# The two-electron atom at large dimension and large nuclear charge

## Problem

Two electrons move in $D$ spatial dimensions around a fixed point nucleus of charge number $Z$. The model is nonrelativistic, and the Coulomb interaction keeps its $1/r$ form for every $D$. With distances in units of the bohr, $a_0$ = 0.5292 Å, and the hartree $E_h$ = 27.211 eV, the Hamiltonian is

$$\frac{H}{E_h}=-\frac12\left(\nabla_1^2+\nabla_2^2\right)-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}}. \tag{1}$$

The ion to be treated is Li⁺, with $Z$ = 3. The trend with charge is to be followed through $Z$ = 6, 14 and 28.

**(a)** Show that for $D\to\infty$ the suitably scaled ground-state energy is the minimum of a function of three coordinates.

**(b)** Find that minimum, and a range of $Z$ in which it has $r_1=r_2$.

**(c)** Evaluate the geometry and energy of Li⁺, scaled to $D=3$.

**(d)** Expand the result in $1/Z$ and compare it with the $1/Z$ perturbation series at finite $D$.

**(e)** Find the error of the scaled energy at large $Z$, and a lower bound on that error for Li⁺.

## Solution

### (a) The limit

**On the choice of units.** Put $\kappa=(D-1)/2$. On a function of $r$ alone the Laplacian is $\partial_r^2+(2\kappa/r)\,\partial_r$. For one electron the nodeless function $e^{-Zr/\kappa}$ therefore solves the Schrödinger equation, with energy $-Z^2E_h/(2\kappa^2)$. Its radial probability $r^{2\kappa}e^{-2Zr/\kappa}$ peaks at $\kappa^2/Z$ bohr. The atom swells and its binding vanishes as $D$ grows, so we take both trends into the units and define dimensionless distances $\rho_i$ and a dimensionless energy $\varepsilon_D$:

$$r_i=\frac{\kappa^2a_0}{Z}\,\rho_i,\qquad E=\frac{4Z^2E_h}{(D-1)^2}\,\varepsilon_D,\qquad \lambda=\frac1Z. \tag{2}$$

Then $\varepsilon_D$ is the lowest eigenvalue of

$$h=-\frac{1}{2\kappa^2}\left(\nabla_1^2+\nabla_2^2\right)+V,\qquad V=-\frac1{\rho_1}-\frac1{\rho_2}+\frac{\lambda}{\rho_{12}}, \tag{3}$$

where the gradients now refer to the scaled positions. At $\lambda=0$ the eigenvalue is $-1$ in every dimension. The charge enters through $\lambda$ and the dimension through $\kappa$ and the Laplacians, so the two limits can be studied separately.

**On the number of coordinates.** The ground state $\Psi$ is nodeless and nondegenerate. It is thus unchanged by rotations and by exchange of the two positions, and it belongs to a spin singlet. It depends on $\rho_1$, $\rho_2$ and the angle $\theta$ between the position vectors. With $c=\cos\theta$,

$$\rho_{12}^2=\rho_1^2+\rho_2^2-2c\rho_1\rho_2.$$

When one electron is held fixed, $\theta$ is the polar angle of the other. The volume element is therefore proportional to $J\,d\rho_1d\rho_2d\theta$ with $J=(\rho_1\rho_2)^{D-1}\sin^{D-2}\theta$, and

$$\nabla_i^2=\frac1J\,\partial_{\rho_i}J\,\partial_{\rho_i}+\frac{1}{\rho_i^2}\,\frac1J\,\partial_\theta J\,\partial_\theta .$$

**On the origin of the barrier.** The factor $1/\kappa^2$ in (3) does not remove the kinetic energy, because the Laplacians themselves grow with $D$. To expose this growth, put $\Phi=J^{1/2}\Psi$, so that $|\Phi|^2$ is the probability density in the three coordinates. For a weight $j(x)$ the same substitution turns $j^{-1}\partial_xj\,\partial_x$ into $\partial_x^2-(\sqrt j)''/\sqrt j$. The radial and angular operators become

$$\partial_{\rho}^2-\frac{(D-1)(D-3)}{4\rho^2},\qquad \partial_\theta^2+\frac{(D-2)^2}{4}-\frac{(D-2)(D-4)}{4\sin^2\theta}.$$

Since $(D-2)^2-(D-1)(D-3)=1$, the radial barrier nearly cancels against the constant in the angular operator. With the abbreviation $q^2=\rho_1^{-2}+\rho_2^{-2}$, the Hamiltonian acting on $\Phi$ is

$$\tilde h=-\frac{\partial_{\rho_1}^2+\partial_{\rho_2}^2+q^2\partial_\theta^2}{2\kappa^2}+\frac{q^2}{2\sin^2\theta}\,\frac{(D-2)(D-4)-\sin^2\theta}{(D-1)^2}+V. \tag{4}$$

The last fraction tends to 1. The terms without derivatives therefore tend to

$$W=\frac{q^2}{2(1-c^2)}-\frac1{\rho_1}-\frac1{\rho_2}+\frac{\lambda}{\rho_{12}}. \tag{5}$$

The first term of $W$ is the kinetic energy that survives the limit. It keeps the electrons away from the nucleus and from collinear arrangements.

**On the word "freeze".** Let $\varepsilon_\infty$ be the minimum of $W$. Two bounds show that $\varepsilon_D\to\varepsilon_\infty$.

For an upper bound, take as trial function a smooth packet of width $\kappa^{-1/2}$ in each coordinate, centred on the minimum. The derivative terms of (4) contribute an amount of order $\kappa/\kappa^2$. The spread of $W$ over the packet and the difference between the potential of (4) and $W$ are also of order $1/\kappa$. The variational principle gives $\varepsilon_D\le\varepsilon_\infty+O(1/\kappa)$.

For a lower bound, take $D\ge5$. The derivative terms have a nonnegative expectation value, and the last fraction in (4) is at least

$$\gamma=\frac{(D-2)(D-4)-1}{(D-1)^2}>0.$$

Multiplying the barrier in (5) by $\gamma$ and substituting $\rho_i\to\gamma\rho_i$ turns $W$ into $W/\gamma$. Hence $\varepsilon_D\ge\varepsilon_\infty/\gamma$, and $\gamma\to1$.

The mean potential of (4) lies between the same two bounds, so the probability concentrates at the minimum of $W$. What freezes is the shape and scaled size of the triangle formed by the nucleus and the electrons. Its orientation stays uniformly distributed, because $\Psi$ is rotationally invariant.

### (b) The minimum

**On setting the radii equal.** Exchange symmetry does not imply $\rho_1=\rho_2$, since a symmetric function can have two minima that are mirror images. To settle the question, introduce

$$w=\frac{2\rho_1\rho_2}{\rho_1^2+\rho_2^2},\qquad 0<w\le1,$$

which equals 1 precisely when the radii are equal. Then $1/\rho_1+1/\rho_2=q\sqrt{1+w}$ and $1/\rho_{12}=qw/(2\sqrt{1-cw})$, so that

$$W=\frac{q^2}{2(1-c^2)}-qG,\qquad G=\sqrt{1+w}-\frac{\lambda w}{2\sqrt{1-cw}}. \tag{6}$$

Replacing a positive $c$ by $-c$ lowers the repulsion and changes nothing else, so the minimum has $c\le0$. For such $c$ we have $1-cw/2\le(1-cw)^{3/2}$, and therefore

$$\frac{\partial G}{\partial w}=\frac{1}{2\sqrt{1+w}}-\frac{\lambda}{2}\,\frac{1-cw/2}{(1-cw)^{3/2}}\ \ge\ \frac{1}{2\sqrt2}-\frac\lambda2 .$$

For $Z>\sqrt2$ the right side is positive. Then $G$ rises steadily from its value 1 at $w=0$, and at every $q$ and $c\le0$ the lowest $W$ occurs at $w=1$. **The global minimum has equal radii for $Z>\sqrt2$**, a range that includes all four charges of the problem.

**On the angle.** Expression (6) is a parabola in $q$, with its minimum $-(1-c^2)G^2/2$ at $q=(1-c^2)G$. At $w=1$ this minimum is

$$F(c)=-(1+c)\left(\sqrt{1-c}-\frac{\lambda}{\sqrt8}\right)^2, \tag{7}$$

and its derivative factorises:

$$F'(c)=2\left(\sqrt{1-c}-\frac{\lambda}{\sqrt8}\right)\left(\frac{c}{\sqrt{1-c}}+\frac{\lambda}{\sqrt{32}}\right).$$

For $-1\le c\le0$ and $Z>\sqrt2$ the first bracket is positive. The second rises steadily from a negative value at $c=-1$ to a positive value at $c=0$. There is thus a single minimum, at

$$\lambda=-\frac{\sqrt{32}\,c}{\sqrt{1-c}}. \tag{8}$$

Squaring gives $32c^2+\lambda^2c-\lambda^2=0$. The positive root of this quadratic violates (8), so

$$\boxed{c=\cos\theta=-\frac{\lambda^2+\lambda\sqrt{\lambda^2+128}}{64}} \tag{9}$$

**On the disappearance of the charge from the energy formula.** Equation (8) expresses $\lambda$ through $c$. It turns the bracket in (7) into $(1+c)/\sqrt{1-c}$, and it gives $G=\sqrt2\,(1+c)/(1-c)$. Hence $q=\sqrt2\,(1+c)^2$. With $q=\sqrt2/\rho$ for equal radii,

$$\boxed{\rho_1=\rho_2=\frac{1}{(1+c)^2},\qquad \varepsilon_\infty=-\frac{(1+c)^3}{1-c}} \tag{10}$$

The energy is in units of $4Z^2E_h/(D-1)^2$. At $\lambda=0$ the angle is a right angle although the electrons do not interact: the weight $\sin^{D-2}\theta$ concentrates there. The repulsion is responsible for the opening beyond $\pi/2$.

**On the need for a condition on the charge.** At the point (9), with $w=1$,

$$\frac{\partial G}{\partial w}=\frac{1+6c-3c^2}{2\sqrt2\,(1-c)^2}.$$

This changes sign at $c=1-2/\sqrt3$, which by (8) corresponds to $Z$ = 1.228. For H⁻, with $Z=1$, equation (9) gives $c$ = −0.193 and the derivative is negative. Making the radii unequal then lowers $W$, so for H⁻ the point (10) is a saddle and does not give the limit of the ground-state energy.

### (c) Numbers for Li⁺

**On the phrase "scaled to three dimensions".** The limit supplies the pure number $\varepsilon_\infty$. We turn it into an estimate for the three-dimensional ion by replacing $\varepsilon_3$ with $\varepsilon_\infty$ in (2) and setting $\kappa=1$ in the units:

$$E_\infty=Z^2\varepsilon_\infty E_h,\qquad r=\frac{a_0}{Z(1+c)^2}.$$

The choice of $\kappa$ matters at this step. Scaling with $D/2$ would give the same limit $\varepsilon_\infty$, but would multiply the three-dimensional estimate by $4/9$. The choice $\kappa=(D-1)/2$ is the one that reproduces the energy of noninteracting electrons at each $D$.

With $\lambda$ = 0.3333, equations (9) and (10) give:

- $c$ = -0.06069, so that **$\theta$ = 93.5°**;
- $\rho$ = 1.133, so that $r$ = 0.3778 $a_0$ = 0.200 Å;
- $r_{12}=r\sqrt{2(1-c)}$ = 0.5503 $a_0$ = 0.291 Å;
- $\varepsilon_\infty$ = -0.78135, so that **$E_\infty$ = -7.032 $E_h$** = −191.4 eV.

**On checking the sum.** The three contributions follow separately from this geometry. The barrier contributes $E_ha_0^2/(r\sin\theta)^2$ = 7.032 $E_h$. The nuclear attraction is $-2ZE_ha_0/r$ = -15.882 $E_h$, and the repulsion is $E_ha_0/r_{12}$ = 1.817 $E_h$. They add up to $E_\infty$. The barrier term equals $-E_\infty$, as the virial theorem requires of the kinetic energy in a Coulomb system.

### (d) Comparison with the 1/Z series

**On expanding the closed form.** Equation (9) and the energy in (10) have the expansions

$$c=-\frac{\sqrt2}{8}\lambda-\frac{\lambda^2}{64}-\frac{\sqrt2}{2048}\lambda^3+\dots,\qquad \varepsilon_\infty=-1-4c-7c^2-8c^3-\dots$$

Inserting the first into the second gives

$$\frac{E_\infty}{E_h}=-Z^2+\frac{Z}{\sqrt2}-\frac{5}{32}+\frac{3\sqrt2}{512\,Z}+O(Z^{-2}). \tag{11}$$

For Li⁺ the first three terms sum to -7.0349 $E_h$ and all four to -7.0322 $E_h$, against -7.0321 $E_h$ from the closed form. The angle approaches a right angle as $\theta=\pi/2+\sqrt2/(8Z)+O(Z^{-2})$.

**On the series at finite dimension.** At fixed $D$ the ground level of (3) for $\lambda=0$ is isolated and nondegenerate. Rayleigh–Schrödinger perturbation theory gives

$$\varepsilon_D=-1+e_1(D)\,\lambda+e_2(D)\,\lambda^2+\dots,\qquad e_1=\langle1/\rho_{12}\rangle .$$

Here and below, brackets denote averages over the normalised unperturbed state $\Psi_0\propto e^{-\kappa(\rho_1+\rho_2)}$.

To evaluate $e_1$, use $s=\rho_1+\rho_2$, $t=\rho_1-\rho_2$ and $u=\rho_{12}$, with $|t|\le u\le s$. At fixed radii $u\,du=\rho_1\rho_2\sin\theta\,d\theta$. Also $4\rho_1\rho_2=s^2-t^2$ and $4(\rho_1\rho_2\sin\theta)^2=(s^2-u^2)(u^2-t^2)$. The volume element is thus proportional to

$$u\,(s^2-t^2)\left[(s^2-u^2)(u^2-t^2)\right]^{\kappa-1}ds\,dt\,du .$$

With $u=sx$ and $t=sxy$, where $0\le x\le1$ and $-1\le y\le1$, the probability is proportional to

$$s^{2D-1}e^{-2\kappa s}\;x^{D-1}(1-x^2)^{\kappa-1}(1-y^2)^{\kappa-1}(1-x^2y^2)\,ds\,dx\,dy .$$

The size $s$ is independent of the shape variables, and $\langle1/s\rangle=(D-1)/(2D-1)$. The mean of $y^2$ under the weight $(1-y^2)^{\kappa-1}$ is $1/D$, so integration over $y$ replaces the last factor by $1-x^2/D$. The remaining integrals are beta functions:

$$I_p=\int_0^1x^{p-1}(1-x^2)^{\kappa-1}\left(1-\frac{x^2}{D}\right)dx=\frac12B\!\left(\frac p2,\kappa\right)\left[1-\frac{p}{D(p+D-1)}\right].$$

Since $\langle1/x\rangle=I_{D-1}/I_D$ and $e_1=\langle1/s\rangle\langle1/x\rangle$,

$$e_1(D)=\frac{\Gamma\!\left(\frac{D+1}{2}\right)\Gamma\!\left(D+\frac12\right)}{\Gamma\!\left(\frac D2\right)\Gamma(D+1)}. \tag{12}$$

**On the order of the two limits.** Equation (12) gives $e_1(3)=5/8$ = 0.6250, then $e_1(10)$ = 0.6811 and $e_1(100)$ = 0.7045. Stirling's series gives

$$e_1(D)=\frac{1}{\sqrt2}\left[1-\frac{3}{8D}+O(D^{-2})\right].$$

The limit $1/\sqrt2$ = 0.7071 is the coefficient of $Z$ in (11). Through first order, expanding in $1/Z$ and letting $D\to\infty$ therefore commute. The limiting value is the repulsion of two electrons at unit radius and at a right angle, which are a distance $\sqrt2$ apart.

**On what the second-order term contains.** Expanding (7) to second order in $c$ and $\lambda$ together gives

$$F=-1+\frac{\lambda}{\sqrt2}-\frac{\lambda^2}{8}+c^2+\frac{\lambda c}{\sqrt8}+\dots$$

The term $-\lambda^2/8$ is present at $c=0$ and comes from the relaxation of the radii. The last two terms have the minimum $-\lambda^2/32$, which comes from opening the angle. Four fifths of the coefficient $-5/32$ is thus radial screening, and one fifth is angular correlation.

The screening part has a counterpart at every $D$. For the trial function $e^{-\zeta\kappa s}$ the kinetic energy is $\zeta^2$, the attraction is $-2\zeta$ and the repulsion is $\lambda e_1\zeta$. The sum is least at $\zeta=1-\lambda e_1/2$, so

$$\varepsilon_D\le-\left(1-\frac{\lambda e_1}{2}\right)^2. \tag{13}$$

For $D\to\infty$ the right side becomes $F(0)$. For $D=3$ its second-order coefficient is $-25/256$, against $-1/8$ in the limit.

**On the second-order term in three dimensions.** Hylleraas's variational principle bounds the second-order energy of a ground state from above. For a trial first-order correction $f\Psi_0$ at $D=3$, it reads

$$e_2(3)\le K=\tfrac12\langle|\nabla f|^2\rangle+2\left\langle f\left(\frac1u-\frac58\right)\right\rangle,$$

where $\nabla$ acts on all six coordinates. Take $f=as+bu$, in which $a$ changes the size and $b$ correlates the electrons.

The gradients obey $|\nabla s|^2=|\nabla u|^2=2$. Integration by parts with the weight $e^{-2s}$ gives $2\langle\nabla s\cdot\nabla u\rangle=\langle\nabla^2u\rangle=\langle4/u\rangle$, so $\langle\nabla s\cdot\nabla u\rangle=5/4$. The distribution found above gives $\langle s\rangle=3$, $\langle s/u\rangle=25/16$ and $\langle u\rangle=35/16$. Therefore

$$K=a^2+b^2+\frac54ab-\frac58a-\frac{47}{64}b=\left(a+\frac58b-\frac5{16}\right)^2+\frac{39b^2-22b}{64}-\frac{25}{256}.$$

With $b=0$ the minimum is the screening value $-25/256$. With $b$ free it lies at $b=11/39$, and

$$e_2(3)\le-\frac{25}{256}-\frac{11^2}{64\cdot39}. \tag{14}$$

The coefficients of the two series, in units of $E_h$, now stand as follows.

| Term | $D\to\infty$ | $D=3$ |
|---|---|---|
| $Z^2$ | $-1$ | $-1$ |
| $Z$ | 0.7071 | 0.6250 |
| $Z^0$ | -0.15625 | at most -0.14613 |

### (e) The error

**On "correct at large Z".** Let $E$ be the three-dimensional ground-state energy of (1). Subtracting its series from (11) gives

$$\frac{E_\infty-E}{E_h}=\Delta\,Z-\left[\frac5{32}+e_2(3)\right]+O(Z^{-1}),\qquad \Delta=\frac1{\sqrt2}-\frac58 . \tag{15}$$

The coefficient is $\Delta$ = 0.0821. The relative error vanishes as $\Delta/Z$, because the $Z^2$ term is reproduced. The absolute error grows, by 2.23 eV per unit of nuclear charge at large $Z$. The first-order repulsion is overestimated by 13.1 percent, whatever the charge.

**On an error bound at finite charge.** Equation (15) is asymptotic, but (13) holds at each of our charges. At $D=3$ it reads $E\le E_{\rm var}=-(Z-5/16)^2E_h$. The difference $E_\infty-E_{\rm var}$ is therefore a lower bound on the error $E_\infty-E$.

| $Z$ | $\theta$ (degrees) | $E_\infty/E_h$ | $E_{\rm var}/E_h$ | $(E_\infty-E_{\rm var})/(ZE_h)$ |
|---|---|---|---|---|
| 3 | 93.48 | -7.032 | -7.223 | 0.0635 |
| 6 | 91.71 | -31.912 | -32.348 | 0.0726 |
| 14 | 90.73 | -186.256 | -187.348 | 0.0780 |
| 28 | 90.36 | -764.357 | -766.598 | 0.0800 |

The last column is positive and rises towards $\Delta$. For Li⁺ the scaled large-dimension energy lies above the ground-state energy of (1) by at least 0.191 $E_h$, or 5.18 eV.

The charge $Z$ is varied continuously in the figure, within the range $Z>\sqrt2$ of equal radii, and the curve is the lower bound $(E_\infty-E_{\rm var})/(ZE_h)$ on the error per unit charge at $D=3$. The bound has reached 77 percent of $\Delta$ at Li⁺ and levels off at $\Delta$ = 0.0821, so at large charge the absolute error grows in proportion to $Z$.

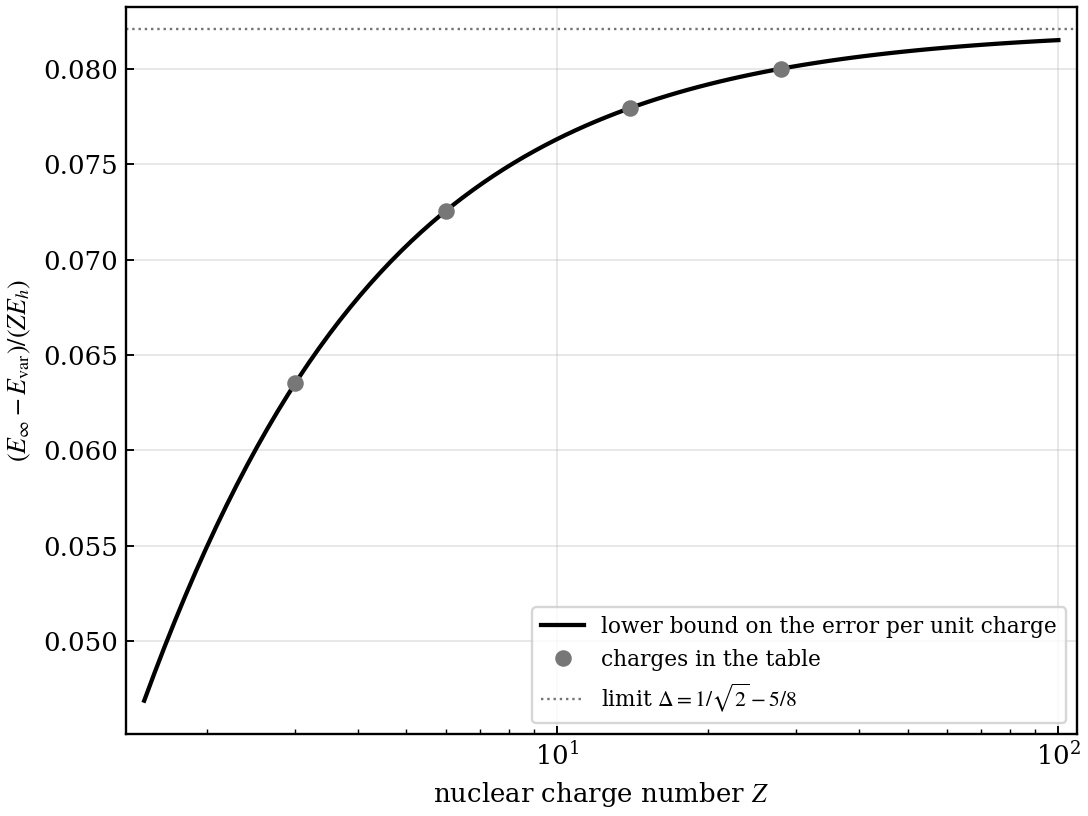

**On removing the term that grows.** Since $\Delta$ is known, the term linear in $Z$ can be subtracted. The estimate $E_\infty-\Delta ZE_h$ agrees with the three-dimensional series in both the $Z^2$ and the $Z$ term, and by (15) its error tends to a constant as $Z\to\infty$. For Li⁺ the subtraction amounts to 0.246 $E_h$ and moves the estimate from -7.032 $E_h$ to -7.278 $E_h$, or −198.1 eV.